# Ionic weight, orbital exponent and restricted Hartree–Fock dissociation error of H₂ from three energies

## Problem

Atomic units are used (hartree, Ha, and bohr). The Hamiltonian is nonrelativistic, the protons are fixed at a distance $R$, and molecular energies include their repulsion $1/R$. Each proton carries one normalised Slater function $(z^3/\pi)^{1/2}e^{-zr}$; the two are called $a$ and $b$. The singlet has the spatial part

$$\Psi=\sqrt{1-w}\,\frac{a(1)b(2)+b(1)a(2)}{\sqrt2}+\sqrt{w}\,\frac{a(1)a(2)+b(1)b(2)}{\sqrt2},$$

where $w$ is the ionic weight. Two premises apply: terms exponentially small in $zR$ are dropped, and $z$ and $w$ do not depend on $R$.

The following energies were made for the exercise and are rounded to four decimals, so each has an error of at most $\varepsilon$ = 0.00005 Ha.

| System | Distance (bohr) | Energy (Ha) |
|---|---|---|
| H₂ | $R_1$ = 18 | $E_1$ = −0.6825 |
| H₂ | $R_2=2R_1$ = 36 | $E_2$ = −0.6686 |
| H atom, same exponent | – | $E_A$ = −0.4966 |

Find $w$, $z$ and the dissociation error, with their error bounds.

## Result

The model energy is

$$E(R)=2E_A+w\left(U-\frac1R\right),\qquad E_A=\frac{z^2}{2}-z,\qquad U=(aa|aa)=\frac{5z}{8},\tag{1}$$

where $U$ is the repulsion of two electrons in the same function. Restricted Hartree–Fock (RHF) theory has $w=1/2$, so that

$$E_{\rm RHF}(R)=E_\infty-\frac1{2R},\qquad E_\infty=z^2-2z+\frac{5z}{16}.\tag{2}$$

Its dissociation error, measured from two ground-state hydrogen atoms at $-1$ Ha, is

$$D=E_\infty+1=(z-1)^2+\frac{5z}{16}.\tag{3}$$

With both parameters free and the relation $E_A=z^2/2-z$ not used, the data give $w$ = 0.5004 ± 0.0036 and $z$ = 1.0823 ± 0.0076. The weight is consistent with RHF. With $w=1/2$ imposed, they give $z$ = 1.08292 ± 0.00010 and $D$ = 0.34529 ± 0.00005 Ha, or 9.40 eV. All bounds are worst cases; those on $z$ are of first order in $\varepsilon$.

## Proof of the energy formula

An electron in $a$ has kinetic energy $z^2/2$ and potential energy $-z$ in the field of its own proton, which gives $E_A$. By the shell theorem, its charge cloud repels another electron at distance $r$ from that proton with the energy

$$V(r)=\frac1r-\left(z+\frac1r\right)e^{-2zr}.$$

Averaging over the same cloud gives

$$U=4z^3\int_0^\infty r^2e^{-2zr}V(r)\,dr=z-\frac{3z}{8}=\frac{5z}{8}.$$

The distances of any point from the two protons obey $r_a+r_b\ge R$. Integrals containing the product $ab\propto e^{-z(r_a+r_b)}$ of one electron's functions are therefore exponentially small. Dropping them normalises $\Psi$ and removes the coupling between its covalent and ionic parts. By the form of $V$, charges on different centres interact as point charges.

In both parts, the attraction of the electrons to the distant protons contributes $-2/R$, and the protons' repulsion contributes $1/R$. The electron repulsion is $1/R$ in the covalent part and $U$ in the ionic part. Their energies are thus $2E_A$ and $2E_A+U-1/R$, and the weighted mean is (1).

RHF places both electrons in $\sigma=(a+b)/\sqrt2$. Expanding $\sigma(1)\sigma(2)$ gives four products with equal coefficients, which is $\Psi$ with $w=1/2$. Equations (2) and (3) follow. At $z=1$ the error is $5/16$ Ha. Completing the square gives

$$E_\infty=\left(z-\frac{27}{32}\right)^2-\left(\frac{27}{32}\right)^2.\tag{4}$$

With one Slater function per proton, the lowest RHF limit is therefore -0.712 Ha, at $z=27/32$, and no exponent reduces $D$ below $1-(27/32)^2$, or 0.288 Ha.

## Inversion with both parameters free

In this inversion $E_A$ is taken from the atomic datum, and its relation to $z$ is not used. Equation (1) is linear in $1/R$, with slope $-w$. For $R_2=2R_1$ its intercept is $2E_2-E_1$. Writing $\Delta=wU$ for the excess of the intercept over $2E_A$,

$$w=2R_1(E_2-E_1),\qquad \Delta=2E_2-E_1-2E_A,\qquad z=\frac{8\Delta}{5w}.$$

The first two relations are linear in the data, so $|\delta w|\le4R_1\varepsilon$ and $|\delta\Delta|\le5\varepsilon$. This gives $\Delta$ = 0.33850 ± 0.00025 Ha.

The errors of $w$ and $\Delta$ share $\delta E_1$ and $\delta E_2$, so they must be combined before absolute values are taken. Inserting them into $\delta z=(8\,\delta\Delta/5-z\,\delta w)/w$ yields

$$\delta z=\frac1w\left[\left(2R_1z-\frac85\right)\delta E_1-\left(2R_1z-\frac{16}{5}\right)\delta E_2-\frac{16}{5}\,\delta E_A\right].$$

The data satisfy $R_1z>8/5$, so both round brackets are positive and

$$|\delta z|\le\frac{\varepsilon}{w}\left(4R_1z-\frac85\right).$$

## Inversion with the RHF weight imposed

For $w=1/2$, one molecular energy fixes the limit: $E_\infty=E_2+1/(2R_2)$ = -0.65471 Ha. Its error, and that of $D$, is at most $\varepsilon$. Equation (4) has two roots,

$$z_\pm=\frac{27}{32}\pm\sqrt{E_\infty+\left(\frac{27}{32}\right)^2},$$

namely 1.08292 and 0.60458. They produce the same curve (2), so further molecular energies in this range of $R$ cannot distinguish them. The atom does: the roots predict $E_A$ = -0.49656 Ha and -0.42182 Ha, respectively. The datum excludes $z_-$, while $z_+$ reproduces all three energies within $\varepsilon$.

The exponent $z$ is varied in the figure, which shows the RHF limit (4), with $w=1/2$ fixed, and the energy $2E_A=z^2-2z$ of two separate atoms. The horizontal line at $E_\infty$ = -0.65471 Ha cuts the RHF parabola at $z_-$ and $z_+$, symmetrically about its minimum at $z=27/32$. The two points mark twice the atomic datum, -0.9932 Ha, at these exponents: the point at $z_+$ lies on the atomic curve, while that at $z_-$ lies 0.15 Ha below it.

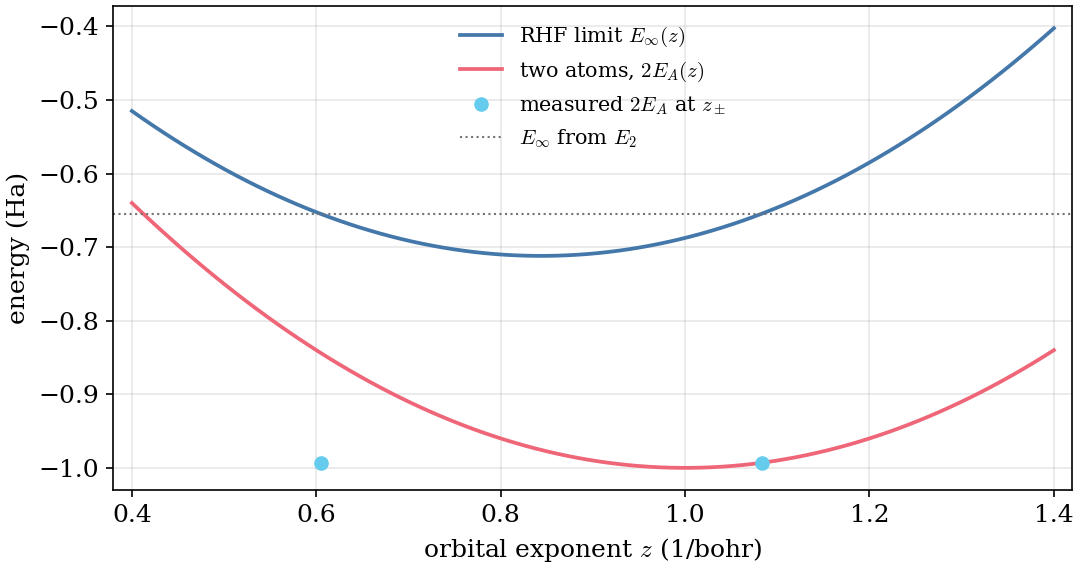

Differentiating (4) gives

$$|\delta z|\le\frac{\varepsilon}{2\,|z-27/32|}.$$

This first-order bound diverges at the variational optimum $z=27/32$. There, by (4), an energy error $+\varepsilon$ displaces the roots by $\pm\sqrt\varepsilon$ = ±0.0071, and a negative error leaves no real root.

With $z_+$, equation (3) divides the dissociation error into $(z-1)^2$ = 0.0069 Ha from the atomic exponent and $5z/16$ = 0.3384 Ha from the ionic weight. The second part is the static correlation error: it vanishes in the same basis for the covalent state $w=0$, whose energy is $2E_A$.